# Reading a product of something huge and something tiny

The electric repulsion between electrons carries a factor $4\pi/q^2$, which grows without limit as the wavevector $q$ shrinks, that is, for ever longer waves. In an insulator, its effect on the electrons stays finite. A model with just two energy bands, separated by a gap $\Delta$, shows why. Panel (a) gives the overlap between a lower-band state and an upper-band state whose wavevector differs by $q$. Panel (b) squares it and multiplies by $4\pi/q^2$.

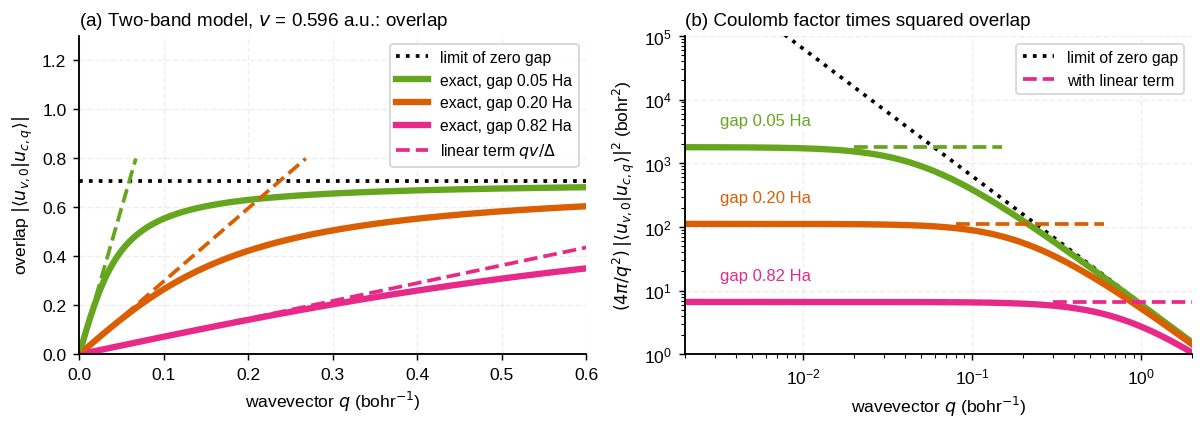

**1. Start at the origin of (a).** At $q=0$ the two states are orthogonal, so every solid curve starts at zero. It leaves along its dashed line, $qv/\Delta$, where $v$ is a velocity, the same for all gaps here.

**2. Square that line.** The overlap contributes $q^2$, the repulsion $1/q^2$. They cancel, leaving the flat shelves at the left of (b), at height $4\pi(v/\Delta)^2$.

**3. Test it.** From orange to green the gap shrinks fourfold, so the shelf should rise $4^2=16$ times, about 1.2 decades. Measure the step on the logarithmic axis.

**4. Remove the gap.** Follow the black dotted line in (a) towards $q=0$. It never drops, so nothing tames $1/q^2$, and its partner in (b) keeps climbing. The gap is what makes the shelf.